A laser's colour wanders because its own glow keeps nudging the light wave. In this calculated chip laser, one mirror contains a tiny ring in which light can circle many times before returning.

Start with the green path, where laser and ring are in tune. It adds up the waves that make extra laps, with the first pass counted as 1. Successive dots are three laps apart. Their spacing shrinks because each lap loses some light, and the diamond marks the complete sum.

Now detune the laser. Every lap arrives slightly more out of step than the last, so the path bends: one way for blue (higher frequency), the other for red. Repeat this for every tuning and the diamonds trace the grey circle.

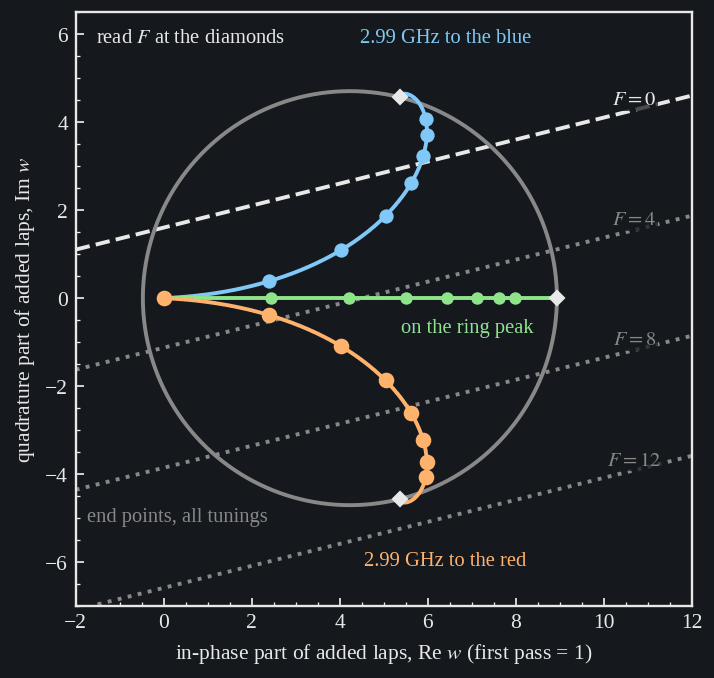

The slanted lines turn position into steadiness. Their number, $F$, says how many times more weakly a nudge shifts the laser's frequency than it would with a mirror that treats all colours alike.

Moving right raises $F$: light lingers longer, spreading each nudge over more time. Moving down raises it too. Below zero, the mirror reflects more as the frequency rises. The laser then needs less amplification, which raises the chip's refractive index and pulls the frequency back. The slant sets the exchange rate: one unit down is worth four to the right.

So slide a dotted line downwards, keeping its tilt, until it last touches the circle. You arrive at the orange path's diamond, the best tuning for $F$. Judge its place between the neighbouring lines, then do the same for the green one: $F$ has roughly doubled. The colour spread caused by the glow falls as $1/F^2$, so about fourfold for equal reflection. The detuned ring reflects less, which trims the gain to 3.25 at equal output, assuming the laser runs steadily.

The blue path's diamond has the same rightward reach as the orange one, but find its side of the dashed line. There the pull has become a push, and in this model small changes in brightness grow.